# Counting zeros in the bcc–fcc energy difference

## Theorem

**Premises.** Two different integrable densities of states (DOS) on $[-W,W]$ share the moments $\mu_0,\dots,\mu_{p-1}$, with $p\ge 3$. The reference DOS is positive inside the band, so the filling fixes $E_F$. Let $\delta n$ be their difference.

**Sign changes.** $\delta n$ is orthogonal to every polynomial of degree $\le p-1$. Suppose it had $m<p$ sign changes, at $e_j$. Then $\prod_j(E-e_j)\,\delta n$ would keep one sign and have a nonzero integral, a contradiction. So there are at least $p$.

**Energy.** Define
$$\Phi(E_F)=\int_{-W}^{E_F}(E-E_F)\,\delta n\,dE,\qquad \Phi''=-\delta n .$$
Shared $\mu_0,\mu_1$ make $\Phi$ and $\Phi'$ vanish at both ends. Two integrations by parts give $\int\Phi\,q''\,dE=-\int\delta n\,q\,dE=0$ for every polynomial $q$ of degree $\le p-1$. Hence $\Phi$ is orthogonal to degree $\le p-3$, and the same argument gives **at least $p-2$ zeros strictly inside the band**.

## Model and dimensions

Assumed DOS per atom, with ten d states, $x=E/W$ and $w=\frac{2}{\pi}\sqrt{1-x^2}$:
$$n_{\rm fcc}=\frac{10}{W}\,w,\qquad n_{\rm bcc}=\frac{10}{W}\,w\,(1+aU_4),\qquad U_4=16x^4-12x^2+1 .$$

- Chebyshev orthogonality: $\mu_0$ to $\mu_3$ are shared, so $p=4$. Per state, $\Delta\mu_4=aW^4/16$.
- Positivity requires $-1/5\le a\le 4/5$.
- $W$ is the sole energy scale. At fixed electron number $N=10f$, $\Delta E=E_{\rm bcc}-E_{\rm fcc}=10W\,\Delta u(f,a)$.

Integrating $F''=-wU_4$ twice from the lower edge:
$$F(x)=\frac{2}{21\pi}(1-x^2)^{5/2}(1-8x^2).$$
It has two interior zeros, $x_0=\pm1/\sqrt8$: the minimum allowed.

## Amplitude $a$

At fixed $f$ the energy per state is the maximum over $\mu$ of $\Omega(\mu)+\mu f$, where $\Omega''$ is minus the DOS per state. Expanding about the fcc Fermi level $x$:
$$\Delta u=aF+\frac{a^2F'^2}{2w}+O(a^3).$$

- **Where $F'=0$:** both structures have the same Fermi level, so $\Delta u=aF$ to all orders.
- **Near $x_0$:** the second term takes over and moves the zero by $\delta f=-aF'(x_0)/2$ to leading order.

## Filling $f$

**Nearly empty band.** Put $s=1+x$ and $s_0=(3\pi f/4\sqrt2)^{2/3}$. Expanding $f(s)$ and $F(s)$ gives
$$F=-2fs_0\left(1-\tfrac{23}{7}s_0+\dots\right)\propto f^{5/3}.$$
The full band mirrors this, with $f\to1-f$.

**Amplitude at the edge.** The bcc edge DOS is $1+5a$ times the fcc one. Energy measured from the edge scales as (edge DOS)$^{-2/3}$ at fixed $f$, so
$$\Delta u\to\tfrac35 fs_0\left[(1+5a)^{-2/3}-1\right]=fs_0\left(-2a+\tfrac{25}{3}a^2+\dots\right).$$
The two terms are equal in size at $|a|=6/25$.

## Number of shared moments

Replace $U_4$ by $U_p$, with $x=\cos\theta$ and $q=p+1$. Two integrations give
$$F_p=\frac1{2\pi}\left[-\frac{\sin(q-2)\theta}{(q-1)(q-2)}+\frac{2\sin q\theta}{q^2-1}-\frac{\sin(q+2)\theta}{(q+1)(q+2)}\right].$$
For large $q$ at fixed interior $\theta$:
$$F_p\simeq\frac{2\sin^2\theta}{\pi q^2}\left[\sin q\theta+\frac3q\cot\theta\cos q\theta\right].$$
At fixed interior $\theta$ the envelope of $F_p$ falls as $q^{-2}$. The two prefactors match at an angle of about $3/q$ from an edge, i.e. at $f\approx18/(\pi q^3)$ or its mirror.

## Crossover: unequal lower moments

To first order, add $a_3wU_3$ or $a_2wU_2$ to the DOS difference per state:
$$F_3=-\frac{8x}{15\pi}(1-x^2)^{5/2},\qquad F_2=-\frac{2}{5\pi}(1-x^2)^{5/2}.$$

- **$\mu_3$ differs.** Zeros obey $8x^2+tx-1=0$, $t=28a_3/5a$. Small $t$: $x\simeq\pm1/\sqrt8-t/16$. Large $|t|$: the interior zero is $x\simeq1/t-8/t^3$. Two zeros become one at $|a_3/a|=5/4$.
- **$\mu_2$ differs.** Zeros obey $x^2=(1-r)/8$, $r=21a_2/5a$. Small $r$: $x\simeq\pm(1-r/2)/\sqrt8$. Two zeros exist for $-7<r<1$.

## Numbers for model 4d and 5d series

Assumed: $a$ = −0.1, and half-widths $W$ = 3 eV (4d) and 4 eV (5d), each constant along its series.

| $N$ | $\Delta E$, 4d model (meV) | $\Delta E$, 5d model (meV) |
|---|---|---|
| 1.36 and 8.64 | 56.2 | 74.9 |
| 5 | −90.9 | −121 |

These rows have $F'=0$, so they carry no higher-order correction in $a$.

Both curves of $\Delta E$ against $N$ cross zero at the same two electron numbers, and model bcc is lower between them. They include all orders in $a$, with $a$ = −0.1 and $W$ held at 3 eV for the 4d model and 4 eV for the 5d model.

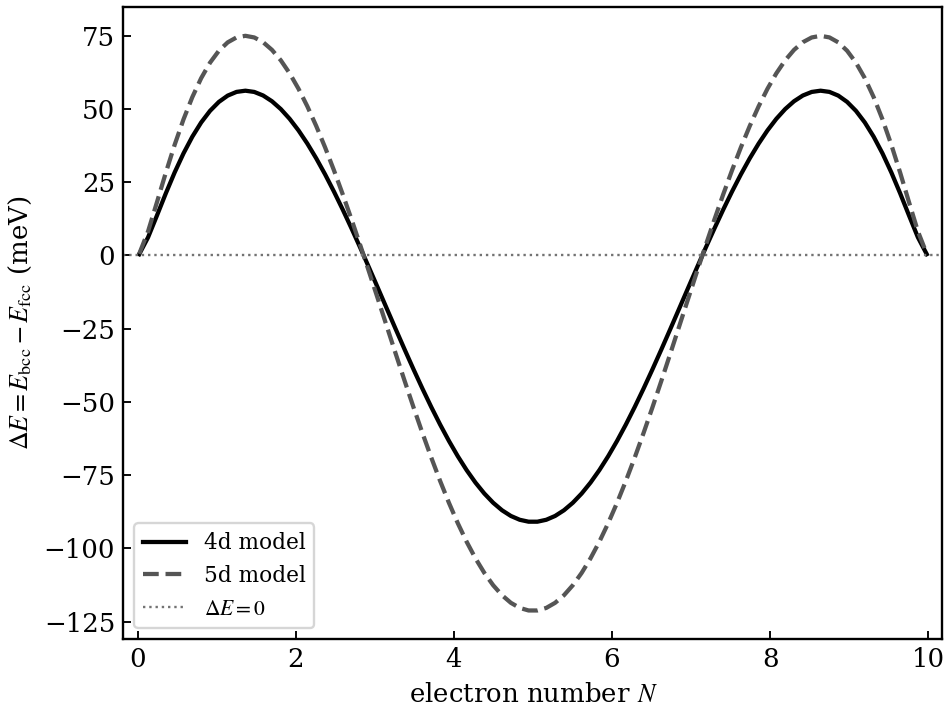

- First-order zeros: $N$ = 2.80 and 7.20. With the leading shift: 2.86 and 7.14.
- Model bcc is lower between the zeros, model fcc outside them.
- At the band edges the second-order term is 0.417 of the first.
- The zeros do not depend on $W$, so both model series switch structure at the same $N$; their energies differ by the factor 1.33.